Dear colleague,

The offset of a product on a tool that has never run it can be predicted from the other runs, and the variance of that prediction can be read off an electrical network. Draw one node for each tool and one for each product, and join the two nodes of every past run by a one-ohm resistor. Under the premises below, the least-squares prediction for tool $i$ and product $j$ has variance $\sigma^2R_{ij}$, where $\sigma^2$ is the noise variance of one run and $R_{ij}$ is the effective resistance between the two nodes. If no path joins the nodes, the record does not determine the offset. I will derive both statements, find what one more run is worth, and apply the results to three copper plating tools.

## Premises

There are $m$ tools, $p$ products and $N$ past runs. Run $r$ processed product $j(r)$ on tool $i(r)$ with recipe setting $u_r$ and gave the measured output $h_r$. For plating, read $u$ as the plating time and $h$ as the film thickness. I make four assumptions.

1. **Additivity.** The output is
$$h_r=g\,u_r+a_{i(r)}+b_{j(r)}+\varepsilon_r .\tag{1}$$
The gain $g$ is known, nonzero and common to all runs. The offset $a_i$ belongs to the tool and $b_j$ to the product. There is no term specific to a pair, and the same equation holds for pairs that have not been run.
2. **Static offsets.** The $a_i$ and $b_j$ are unknown constants, the same in the past runs and in the run to be predicted. They may take any real values.
3. **Independent noise.** The $\varepsilon_r$, which include process and measurement noise, are independent, with mean zero and a common variance $\sigma^2>0$. The shape of their distribution is left open.
4. **Fixed schedule.** The assignment of tools and products to runs does not depend on the noise. Means and variances are taken over the noise with this assignment held fixed.

Subtract the known effect of the recipe from each reading:

$$y_r=h_r-g\,u_r=a_{i(r)}+b_{j(r)}+\varepsilon_r .\tag{2}$$

The setting has dropped out, so (2) holds even if your controller chose $u_r$ from earlier readings. The quantity to be predicted is

$$\mu_{ij}=a_i+b_j .$$

I call the pair untried if no past run used it. The derivation covers tried and untried pairs alike.

## From the record to a network

Give the tools and products distinct node labels, and collect their offsets in one vector $v$ of length $m+p$, with the sign convention

$$v_i=a_i\ \text{ for a tool},\qquad v_j=-b_j\ \text{ for a product}.$$

Each sum of offsets is now a difference of node values. Let $e_\nu$ be the unit vector of node $\nu$, and let $B$ be the $N\times(m+p)$ matrix whose row $r$ has $+1$ in the column of the tool $i(r)$, $-1$ in the column of the product $j(r)$, and zeros elsewhere. Then

$$y=Bv+\varepsilon,\qquad \mu_{ij}=d^{\mathsf T}v,\qquad d=e_i-e_j .\tag{3}$$

Now build the network, with one resistor for each run, so that repeated runs of a pair are resistors in parallel. I count resistances in ohms, currents in amperes and potentials in volts, and treat all three as pure numbers. A current is positive when it flows from the tool end of a resistor to the product end.

If the nodes are held at potentials $x$, Ohm's law gives the current in resistor $r$ as $x_{i(r)}-x_{j(r)}=(Bx)_r$. For any list $c$ of resistor currents, $(B^{\mathsf T}c)_\nu$ is the net current leaving node $\nu$ through its resistors: the column of a tool adds the currents that leave it, and the column of a product subtracts those that arrive. By Kirchhoff's current law, the currents that must be fed into the nodes from outside are therefore $Lx$, where

$$L=B^{\mathsf T}B$$

is the Laplacian matrix of the network. Feeding a unit current into node $i$ and withdrawing it at node $j$ sets up potentials $\phi$ that obey

$$L\phi=d .\tag{4}$$

To see when (4) has a solution, note that

$$x^{\mathsf T}Lx=|Bx|^2=\sum_r\left(x_{i(r)}-x_{j(r)}\right)^2 .$$

If $Lx=0$, this sum vanishes and so $Bx=0$; conversely, $Bx=0$ gives $Lx=0$. The null vectors of $L$ and of $B$ are thus the same. They are the vectors with equal entries at the two ends of every resistor, that is, the vectors constant on each connected component of the network. A node with no runs counts as a component by itself.

Since $L$ is symmetric, its range is the orthogonal complement of its null space. Equation (4) can therefore be solved if and only if the entries of $d$ sum to zero on each component. The nonzero entries of $d$ are $+1$ at $i$ and $-1$ at $j$, so the condition is that $i$ and $j$ lie in the same component. In that case the effective resistance is the voltage needed to drive the unit current:

$$R_{ij}=\phi_i-\phi_j=d^{\mathsf T}\phi .\tag{5}$$

Two solutions of (4) differ by a null vector, which has equal entries at $i$ and $j$, so they give the same $R_{ij}$.

## The least-squares prediction and its variance

Suppose that $i$ and $j$ are connected. A least-squares fit $\hat v$ minimises $|y-B\hat v|^2$. This is a convex quadratic function of $\hat v$, so its minima are the points where its gradient vanishes:

$$L\hat v=B^{\mathsf T}y .\tag{6}$$

These normal equations have a solution, because for every null vector $z$ we have $z^{\mathsf T}B^{\mathsf T}y=(Bz)^{\mathsf T}y=0$, which places $B^{\mathsf T}y$ in the range of $L$. The solution is not unique: within a component you may add a constant to all tool offsets and subtract it from all product offsets without changing the fit. That change cancels in $\hat a_i+\hat b_j$, so the prediction $\hat\mu_{ij}=d^{\mathsf T}\hat v$ is unique.

Use (4), the symmetry of $L$, and then (6):

$$\hat\mu_{ij}=(L\phi)^{\mathsf T}\hat v=\phi^{\mathsf T}L\hat v=\phi^{\mathsf T}B^{\mathsf T}y=w^{\mathsf T}y,\qquad w=B\phi .\tag{7}$$

The entry $w_r$ is the current in resistor $r$. **The weight of a past run in the prediction is the current through its resistor when a unit current is sent from the tool to the product.** These currents obey $B^{\mathsf T}w=L\phi=d$.

Insert (3) into (7):

$$\hat\mu_{ij}=(B^{\mathsf T}w)^{\mathsf T}v+w^{\mathsf T}\varepsilon=\mu_{ij}+\sum_r w_r\varepsilon_r .$$

The noise has mean zero and, by premise 4, the weights are fixed numbers, so the prediction is unbiased. By premise 3 the cross terms in its variance vanish, leaving $\sigma^2\sum_r w_r^2$. The sum of squared currents is the power dissipated in the one-ohm resistors, and (4) and (5) evaluate it:

$$\sum_r w_r^2=\phi^{\mathsf T}B^{\mathsf T}B\phi=\phi^{\mathsf T}L\phi=\phi^{\mathsf T}d=R_{ij}.$$

Hence

$$\boxed{\operatorname{Var}\hat\mu_{ij}=\sigma^2R_{ij}}\tag{8}$$

The resistance depends on the schedule and not on the readings, so you can compute it before anything is measured.

Equation (8) is the variance of the predicted mean offset. The next run adds noise of its own. If you aim at a target $h^*$ by choosing $u=(h^*-\hat\mu_{ij})/g$, equation (1) gives

$$h-h^*=(\mu_{ij}-\hat\mu_{ij})+\varepsilon_{\text{new}} .$$

Both terms have mean zero, and they are independent because the first is built from past noise. With $\mathrm E$ denoting the mean,

$$\mathrm E\left[(h-h^*)^2\right]=\sigma^2\,(1+R_{ij}).\tag{9}$$

## No other linear unbiased prediction does better

Take any weighted sum $c^{\mathsf T}y$ of the readings, with fixed weights. Its mean is $(B^{\mathsf T}c)^{\mathsf T}v$, which equals $d^{\mathsf T}v$ for every $v$ if and only if $B^{\mathsf T}c=d$. The weights of a linear unbiased prediction are therefore a unit flow from $i$ to $j$ that obeys Kirchhoff's current law, though it need not obey Ohm's law.

Write $c=w+q$. Then $B^{\mathsf T}q=0$, so $q$ is a circulation with no source or sink. It is orthogonal to the electrical currents, since $w^{\mathsf T}q=\phi^{\mathsf T}B^{\mathsf T}q=0$. It follows that

$$\operatorname{Var}\left(c^{\mathsf T}y\right)=\sigma^2|w+q|^2=\sigma^2\left(R_{ij}+|q|^2\right).\tag{10}$$

The variance is smallest at $q=0$, which is the least-squares prediction. Equation (10) is the Gauss–Markov theorem for this model and also Thomson's principle of least dissipation for the network.

## When the tool and the product are not connected

Now let $i$ and $j$ lie in different components, and let $z$ equal 1 on the component of $i$ and 0 elsewhere. Then $Bz=0$ and $d^{\mathsf T}z=1$. Replacing $v$ by $v+tz$, for any real $t$, leaves the distribution of all the readings unchanged but moves the wanted offset from $\mu_{ij}$ to $\mu_{ij}+t$. Likewise, $\hat v+tz$ fits the record as well as $\hat v$ does, so least squares singles out no prediction.

No other rule can recover the offset. Let $f(y)$ be any prediction, linear or not, with finite variance. Its mean and variance do not depend on $t$, so its mean squared error at the shifted offsets is

$$\mathrm E\left[(f-\mu_{ij}-t)^2\right]=\operatorname{Var}f+\left(\mathrm Ef-\mu_{ij}-t\right)^2 .$$

The bias cannot vanish for every $t$, and the error grows without bound as $|t|$ grows. An unconnected pair thus has no unbiased prediction, and the worst-case mean squared error of every prediction is infinite. This is the meaning of (8) for an open circuit, $R_{ij}=\infty$. Further runs within the separate components do not help, because each new row of $B$ still annihilates $z$.

## Estimating the noise from the same record

To use (8) you need $\sigma^2$. If the network has $C$ components, the null space of $B$ has dimension $C$, and $B$ has rank $m+p-C$. By (6), the fitted values are $B\hat v=Hy$, where $H$ is the orthogonal projector onto the range of $B$. Since $HBv=Bv$, the residuals are $(I-H)\varepsilon$, with $I$ the $N\times N$ identity. Their sum of squares has mean $\sigma^2\operatorname{tr}(I-H)$, and the trace of a projector is its rank. Provided that $N>m+p-C$,

$$\hat\sigma^2=\frac{|y-B\hat v|^2}{N-m-p+C}$$

is therefore unbiased for $\sigma^2$, and $\hat\sigma^2R_{ij}$ is unbiased for the variance in (8).

## A chain of shared products

Let the network be a single chain that starts at tool $i$, passes to a product it has run, then to another tool that has run that product, and so on until it ends at product $j$. Tools and products alternate, so the number $K$ of links is odd. Link $s$ consists of $n_s$ runs of one pair, and the mean of their values $y_r$ is $\bar y_s$.

Cut the chain at link $s$. The piece containing $i$ receives the unit current and has no other outlet, so the link carries the whole of it. Its $n_s$ resistors share their end nodes, so each carries $1/n_s$, and the voltage across the link is also $1/n_s$. The current passes from tool to product in the odd links and from product to tool in the even ones. The weight of a run in link $s$ is thus $(-1)^{s+1}/n_s$. Equation (7) and the sum of the voltages give

$$\hat\mu_{ij}=\sum_{s=1}^{K}(-1)^{s+1}\,\bar y_s,\qquad R_{ij}=\sum_{s=1}^{K}\frac1{n_s}.\tag{11}$$

You can see the cancellation in a chain of three links, through an intermediate product $l$ and an intermediate tool $k$:

$$(a_i+b_l)-(a_k+b_l)+(a_k+b_j)=a_i+b_j .$$

Two limits on the precision follow from (11). First, $R_{ij}\ge 1/n_s$ for each link, so a link with few runs sets a floor that no number of runs on the other links can remove. Second, the Cauchy–Schwarz inequality gives $\left(\sum_s n_s\right)\left(\sum_s 1/n_s\right)\ge K^2$, or

$$R_{ij}\ge\frac{K^2}{N},\tag{12}$$

with equality when all links have the same number of runs. With evenly shared runs, holding the variance fixed requires a total number of runs that grows as the square of the length of the chain.

## What one more run is worth

Return to a general network, and add one run of product $l$ on tool $k$, both in the component that contains $i$ and $j$. Put $d'=e_k-e_l$. The matrix $B$ gains the row $d'^{\mathsf T}$, so the Laplacian becomes $L'=L+d'd'^{\mathsf T}$.

In the old network, let $\psi$ solve $L\psi=d'$, so that $R_{kl}=d'^{\mathsf T}\psi$. Let $X$ be the voltage between $k$ and $l$ when the unit current flows from $i$ to $j$. By the symmetry of $L$,

$$X=d'^{\mathsf T}\phi=\psi^{\mathsf T}L\phi=d^{\mathsf T}\psi .$$

Try $\phi'=\phi-\lambda\psi$ for the new potentials. Multiplying out,

$$L'\phi'=d+\left[X-\lambda\,(1+R_{kl})\right]d' .$$

The right side equals $d$ when $\lambda=X/(1+R_{kl})$. The new resistance is $d^{\mathsf T}\phi'=R_{ij}-\lambda X$, that is,

$$R'_{ij}=R_{ij}-\frac{X^2}{1+R_{kl}} .\tag{13}$$

The added run cannot raise the variance, and it lowers the variance whenever its two nodes were at different potentials. For a run of the wanted pair itself, $X=R_{kl}=R_{ij}$, and (13) reduces to $R_{ij}/(1+R_{ij})$, the old network in parallel with one ohm.

In the chain, let $\rho$ be the sum of $1/n_s$ over the links between $k$ and $l$. A current sent from $k$ to $l$ passes through these links and no others, so $R_{kl}=\rho$. The unit current from $i$ to $j$ also passes through all of them, so $|X|=\rho$. Then

$$R'_{ij}=R_{ij}-\frac{\rho^2}{1+\rho}.\tag{14}$$

The reduction increases with $\rho$, since its derivative is $\rho(2+\rho)/(1+\rho)^2>0$. Among the runs available to you, the most useful is the one that bridges the largest resistance of the chain.

## Three copper plating tools

Take a model plating line that obeys premises 1 to 4, with tools $T_1,T_2,T_3$ and products $P_1,P_2,P_3$. I assume a deposition rate of $g=$ 4 nm/s and a run noise of $\sigma=$ 5 nm in the copper thickness. The results below belong to this model and its assumed parameters.

Tools $T_1$ and $T_2$ share product $P_1$, tools $T_2$ and $T_3$ share $P_2$, and $P_3$ has been plated on $T_3$ alone. You want to move $P_3$ to $T_1$, with a target thickness of 800 nm. The network is the five-link chain

$$T_1-P_1-T_2-P_2-T_3-P_3 ,$$

and I take the following made-up record of 40 runs.

| Link $s$ | Pair | Runs $n_s$ | Mean $\bar y_s$ (nm) | Sign in (11) | Resistance $1/n_s$ |
|---|---|---|---|---|---|
| 1 | $T_1,P_1$ | 20 | 14.2 | $+$ | 0.050 |
| 2 | $T_2,P_1$ | 4 | 3.1 | $-$ | 0.250 |
| 3 | $T_2,P_2$ | 1 | 11.5 | $+$ | 1.000 |
| 4 | $T_3,P_2$ | 3 | 8.8 | $-$ | 0.333 |
| 5 | $T_3,P_3$ | 12 | 5.8 | $+$ | 0.083 |

By (11), the predicted offset of the untried pair $T_1,P_3$ is 19.6 nm, so you should set the plating time to 195.1 s. The effective resistance is 1.717. By (8) the predicted offset has a standard deviation of 6.55 nm, and by (9) the first run has a root-mean-square deviation from target of 8.24 nm.

Link 3 contributes 58 percent of the variance of the prediction. Had the same number of runs been spread evenly over the five links, the resistance would have reached the bound (12), 0.625, and the standard deviation would have been 3.95 nm.

Suppose now that you can afford one more run before committing the product. Equation (14) ranks the choices. Of the five pairs already tried I list link 3, which has the largest resistance and is therefore the best one to repeat.

| Added run | Links bridged | $\rho$ | New resistance | New standard deviation of the prediction (nm) |
|---|---|---|---|---|
| $T_2,P_2$ | 3 | 1.000 | 1.217 | 5.52 |
| $T_1,P_2$ | 1 to 3 | 1.300 | 0.982 | 4.95 |
| $T_2,P_3$ | 3 to 5 | 1.417 | 0.886 | 4.71 |
| $T_3,P_1$ | 2 to 4 | 1.583 | 0.746 | 4.32 |
| $T_1,P_3$ | 1 to 5 | 1.717 | 0.632 | 3.97 |

A run of the wanted pair bridges the whole chain and helps most. If that run is not available, plate $P_1$ on $T_3$. This run involves neither the tool nor the product you are asking about, but it bypasses the three links with the fewest runs and lowers the standard deviation of your prediction from 6.55 nm to 4.32 nm.

The standard deviation of the prediction after one added run, $\sigma\sqrt{R'_{ij}}$, is plotted from (14) against the resistance $\rho$ that the run bridges, with $\sigma=$ 5 nm and $R_{ij}=$ 1.717 held fixed. The curve starts flat, so repeating a well-sampled pair such as link 1 or link 5 gains you almost nothing. The points are the five runs of the table, in order from left to right, ending with the wanted pair at $\rho=R_{ij}$.

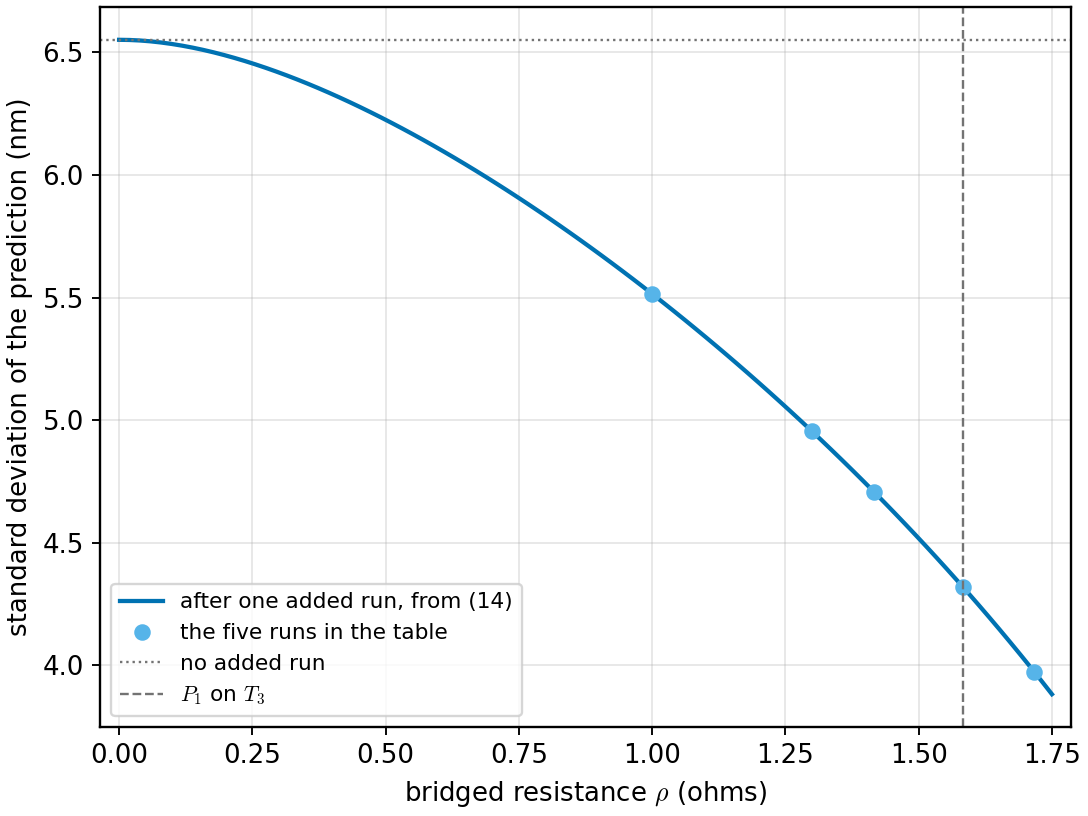

